# Water on Si(100) dimer rows: comments on the jamming limit

**The statement.** *Water dissociates irreversibly on random pairs of adjacent sites along one side of a long dimer row, and nothing diffuses. The covered fraction of sites then saturates at*

$$\theta_J = 1-e^{-2},$$

*and isolated dangling bonds make up the remaining fraction $e^{-2}$.* In decimals the two fractions are 0.865 and 0.135. The comments below take the statement phrase by phrase and prove it.

---

**1. At "sites" and "one side of a dimer row".** A dimer row is a ladder whose rungs are the dimers. Each dimer has two Si atoms, and each of these carries one dangling bond on the clean surface. A *site* is one such dangling bond. The left ends of the rungs form one chain of sites, and the right ends form another. In an inter-dimer event, H goes to one site and OH to the next site of the same chain, so the molecule covers one site on each of two neighbouring dimers.

The premises are:

- The chain is clean at time $t=0$. It has no defects and extends without end in both directions; comment 9 treats finite rows.
- Every pair of adjacent empty sites is filled at the same rate $k(t)$, whatever the state of all other sites. The two orientations, H–OH and OH–H, are both counted in $k$.
- Covered sites stay covered, and no fragment moves.
- No other reaction takes place. In particular, no molecule dissociates across a single dimer or between two rows.

**2. At "saturates": which clock to use.** The rate $k(t)$ is a prescribed function of time, for example through a prescribed gas pressure. Define the dimensionless exposure

$$\tau=\int_0^t k(t')\,dt' .$$

In terms of $\tau$, each empty pair is filled at unit rate. Saturation means $\tau\to\infty$. The limit therefore depends neither on the value of $k$ nor on its course in time, provided that the integral grows without bound.

**3. At "random": why the coverage alone gives no closed equation.** Let $P_n(\tau)$ be the probability that $n$ given consecutive sites of the chain are all empty. The starting state and the rates are the same everywhere along the chain, so $P_n$ does not depend on where the string lies. The covered fraction is $\theta=1-P_1$.

A given site belongs to two pairs, one with its left neighbour and one with its right neighbour. Each pair can be filled if both its sites are empty, which has probability $P_2$. Hence

$$\frac{dP_1}{d\tau}=-2P_2 .$$

It is tempting to close this equation with $P_2=P_1^2$. That would give $dP_1/d\tau=-2P_1^2$, with the solution $P_1=1/(1+2\tau)$, which tends to zero: the whole chain would be covered.

The first events already contradict this closure. A clean string of two sites is touched by three pairs: the string itself, and one pair overlapping each end. So $P_2=1-3\tau+\dots$ at small $\tau$. The squared probability is $P_1^2=(1-2\tau+\dots)^2=1-4\tau+\dots$. The two differ at first order, because one event can cover both neighbours at once. The correlation has to be kept, and longer strings carry it.

**4. At the rate equations: counting the pairs that destroy a string.** Take a string of $n\ge1$ empty sites. An event changes its state if the filled pair shares at least one site with it. There are two kinds of such pairs.

- *Inside pairs.* Both sites lie in the string. There are $n-1$ of them. If the string is empty, each inside pair is empty too, so together they contribute a loss $(n-1)P_n$.
- *End pairs.* One site is an end site of the string and the other lies just outside. There are two of them. Each can be filled if the outside site is empty as well, which makes $n+1$ consecutive empty sites. Together they contribute a loss $2P_{n+1}$.

There is no gain term, because a covered site never becomes empty. Therefore

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad P_n(0)=1,\qquad n\ge1. \tag{1}$$

For $n=1$ there are no inside pairs, and (1) returns the equation of comment 3.

**5. At the solution: removing the inside losses.** The first term of (1) by itself would make $P_n$ decay as $e^{-(n-1)\tau}$. Divide this factor out and change the variable:

$$Q_n=e^{(n-1)\tau}P_n,\qquad u=1-e^{-\tau}. \tag{2}$$

The product rule and (1) give

$$\frac{dQ_n}{d\tau}=(n-1)Q_n+e^{(n-1)\tau}\left[-(n-1)P_n-2P_{n+1}\right]=-2e^{(n-1)\tau}P_{n+1}.$$

Since $P_{n+1}=e^{-n\tau}Q_{n+1}$, the right-hand side equals $-2e^{-\tau}Q_{n+1}$. With $du/d\tau=e^{-\tau}$ this becomes

$$\frac{dQ_n}{du}=-2Q_{n+1},\qquad Q_n(0)=1,\qquad 0\le u<1. \tag{3}$$

The index $n$ has disappeared from the coefficients. As $\tau$ runs from $0$ to $\infty$, $u$ runs from $0$ to $1$.

**6. At the solution: why no guess is needed.** If all $Q_n$ are taken to be the same function $q(u)$, then (3) reads $q'=-2q$, and $q=e^{-2u}$. This is a solution. But (3) is an infinite set of equations, and each one refers to the next, so it remains to show that the probabilities of the model are this solution and no other.

Probabilities are not negative, so $Q_{n+1}\ge0$. By (3), every $Q_n$ then never increases with $u$. It starts at 1, and hence

$$0\le Q_n(u)\le1 \quad\text{for every } n. \tag{4}$$

Differentiating (3) repeatedly gives

$$\frac{d^mQ_n}{du^m}=(-2)^mQ_{n+m},$$

which equals $(-2)^m$ at $u=0$. Taylor's theorem with integral remainder, taken to $M$ terms, reads

$$Q_n(u)=\sum_{m=0}^{M-1}\frac{(-2u)^m}{m!}+\int_0^u\frac{(u-s)^{M-1}}{(M-1)!}\,(-2)^M Q_{n+M}(s)\,ds .$$

By (4), the magnitude of the remainder is at most $(2u)^M/M!$, which tends to zero as $M\to\infty$. The sum tends to $e^{-2u}$. So $Q_n=e^{-2u}$ for every $n$, and by (2)

$$P_n(\tau)=e^{-(n-1)\tau}\exp\!\left[-2\left(1-e^{-\tau}\right)\right]. \tag{5}$$

**7. At "$1-e^{-2}$" and "isolated": taking the limit.** Let $\tau\to\infty$ in (5). For $n=1$ the first factor is 1, and

$$P_1\to e^{-2},\qquad \theta\to\theta_J=1-e^{-2}. \tag{6}$$

For $n=2$ the first factor tends to zero, so $P_2\to0$. With probability one, then, a given site and its neighbour are not both empty. This is what *isolated* means here: both neighbours of a remaining dangling bond along the same side are covered.

The same coverage follows by adding up the events. The coverage grows at the rate $2P_2$, and with $d\tau=du/(1-u)$ and $P_2=(1-u)e^{-2u}$,

$$\theta_J=\int_0^\infty 2P_2\,d\tau=\int_0^1 2e^{-2u}\,du=1-e^{-2}.$$

The approach to the limit also follows from (5). Put $w=e^{-\tau}$. Then

$$\theta_J-\theta=e^{-2}\left(e^{2w}-1\right)=2e^{-2}e^{-\tau}+\dots$$

At late times the missing coverage decays as $e^{-\tau}$.

The covered fraction levels off at $\theta_J$, whereas the closure $P_2=P_1^2$ of comment 3 at first lags behind the full result and later climbs past the jamming limit. Both curves show $\theta=1-P_1$ against the exposure $\tau$ for an endless chain that is clean at the start, the full result being taken from (5).

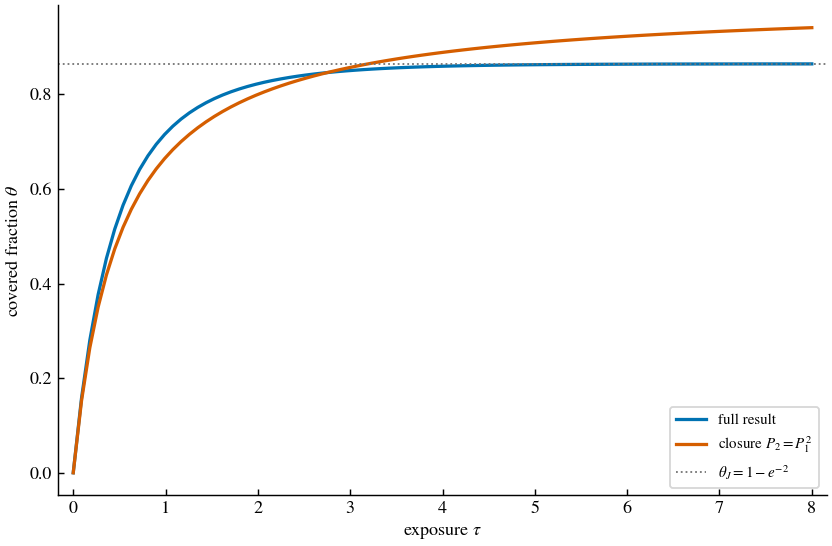

**8. At "the remaining": geometry leaves a range, and kinetics picks the value.** In a jammed chain, the gap between one filled pair and the next is either closed or one site wide, because a gap of two sites would take another molecule. If every gap is closed, the coverage is 1. If every gap is one site wide, each pair covers two sites out of three, and the coverage is $2/3$. Isolation of the empty sites alone thus permits any average coverage from $2/3$ to 1.

The random filling fixes the share $g$ of gaps that are open. Per site of the chain there are $(1-e^{-2})/2$ filled pairs, and as many gaps. There are $e^{-2}$ empty sites, each of which is one open gap. So

$$g=\frac{2e^{-2}}{1-e^{-2}}=\frac{2}{e^{2}-1}, \tag{7}$$

which is 0.313.

**9. At "long": a finite row, and a second proof.** Let $E_N$ be the mean number of empty sites left at jamming on a clean chain of $N$ sites with two free ends. Then $E_0=0$ and $E_1=1$. For $N\ge2$ the first molecule falls on any of the $N-1$ pairs with equal probability, since all rates are equal. It leaves a chain of $i$ sites on its left and one of $N-2-i$ sites on its right, with $i=0,\dots,N-2$. No pair connects the two parts, so each part jams as a separate clean chain. Averaging over $i$, and noting that the left and right parts contribute equal sums, gives

$$(N-1)E_N=2\sum_{i=0}^{N-2}E_i . \tag{8}$$

For example, $E_2=0$, $E_3=1$ and $E_4=2/3$. The last value is easily checked: of the three possible first pairs, the middle one strands two sites, and the outer ones leave a pair that is filled later.

Define $G(x)=\sum_N E_Nx^N$. Since $0\le E_N\le N$, the series converges for $|x|<1$. Multiply (8) by $x^N$ and sum over $N\ge2$. The left side becomes $xG'-G$ and the right side $2x^2G/(1-x)$. Hence, for $0<x<1$,

$$\frac{G'}{G}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration gives $G=C\,x\,e^{-2x}/(1-x)^2$, and $E_1=1$ fixes $C=1$. Since $x/(1-x)^2=\sum_m m\,x^m$, the coefficient of $x^N$ is

$$E_N=\sum_{m=0}^{N-1}(N-m)\frac{(-2)^m}{m!}. \tag{9}$$

Extending the sum to infinity gives $Ne^{-2}+2e^{-2}$, because $\sum_m m(-2)^m/m!=-2e^{-2}$. The term $m=N$ vanishes. The terms with $m>N$ that were added have magnitude at most $m\,2^m/m!=2\cdot2^{m-1}/(m-1)!$. Put $j=m-1\ge N$. Successive terms $2^j/j!$ have the ratio $2/(j+1)\le2/(N+1)$, so a geometric series bounds their sum. For $N\ge2$,

$$\left|E_N-(N+2)e^{-2}\right|\le B_N=\frac{2^{N+1}}{N!}\,\frac{N+1}{N-1}. \tag{10}$$

Thus $E_N/N\to e^{-2}$, in agreement with (6) but without any rate equation. The two free ends together add $2e^{-2}$ empty sites, up to $B_N$. At $N=20$ the bound is 9.5 × 10⁻¹³. It falls further as $N$ grows, since

$$\frac{B_{N+1}}{B_N}=\frac{2}{N}\,\frac{(N+2)(N-1)}{(N+1)^2}<1\quad\text{for } N\ge2.$$

**10. At "isolated", once more: the other end of the dimer.** The isolation proved in comment 7 concerns neighbours along one side of the row. It says nothing about the other atom of the same dimer. By the premises, the two sides fill independently, so the probabilities multiply. At jamming a dimer has

- both sites empty with probability $e^{-4}$,
- one site empty with probability $2e^{-2}(1-e^{-2})$,
- both sites covered with probability $(1-e^{-2})^2$.

The mean number of dangling bonds per dimer is $2e^{-4}+2e^{-2}(1-e^{-2})=2e^{-2}$, as it must be for two sites. Some of the remaining dangling bonds therefore face each other across a dimer. They stay empty in this model because dissociation across a single dimer was excluded.

**11. At "per cm²": from a fraction to a density.** Let $a$ be the edge of the cubic cell of the diamond lattice. The atoms of a (100) plane form a square net of spacing $a/\sqrt2$, so there are $2/a^2$ atoms per area. Each atom of the cut plane has two broken bonds. Dimerisation uses one of them and leaves the other, so there is one site per surface atom. The densities of sites and of residual dangling bonds are

$$\sigma=\frac{2}{a^2},\qquad n_{\mathrm{db}}=\sigma e^{-2}. \tag{11}$$

Both sides of every row are included in $\sigma$. Each dissociated molecule covers two sites, so the density of dissociated molecules is $n_{\mathrm{w}}=\sigma(1-e^{-2})/2$. The density of dimers is $\sigma/2$, and that of dimers with two empty sites is $\sigma e^{-4}/2$.

**12. A numerical illustration.** Take a model Si(100) surface with long, defect-free dimer rows and an assumed cell edge $a$ of 0.54 nm. Equation (11) and the densities that follow it give, at jamming:

| Quantity | Density in cm⁻² |
|---|---|
| Sites on the clean surface, $\sigma$ | 6.86 × 10¹⁴ |
| Dissociated water molecules, $n_{\mathrm{w}}$ | 2.97 × 10¹⁴ |
| Residual dangling bonds, $n_{\mathrm{db}}$ | 9.28 × 10¹³ |
| Dimers with both sites empty | 6.28 × 10¹² |

If each side of a row instead has 200 sites between two free ends, (10) multiplies the residual density by $1+2/N$, up to the bound $B_N$. This is an increase of 1.0 percent, to 9.38 × 10¹³ cm⁻². In the limit of long rows, the model surface keeps 9.28 × 10¹³ dangling bonds per cm².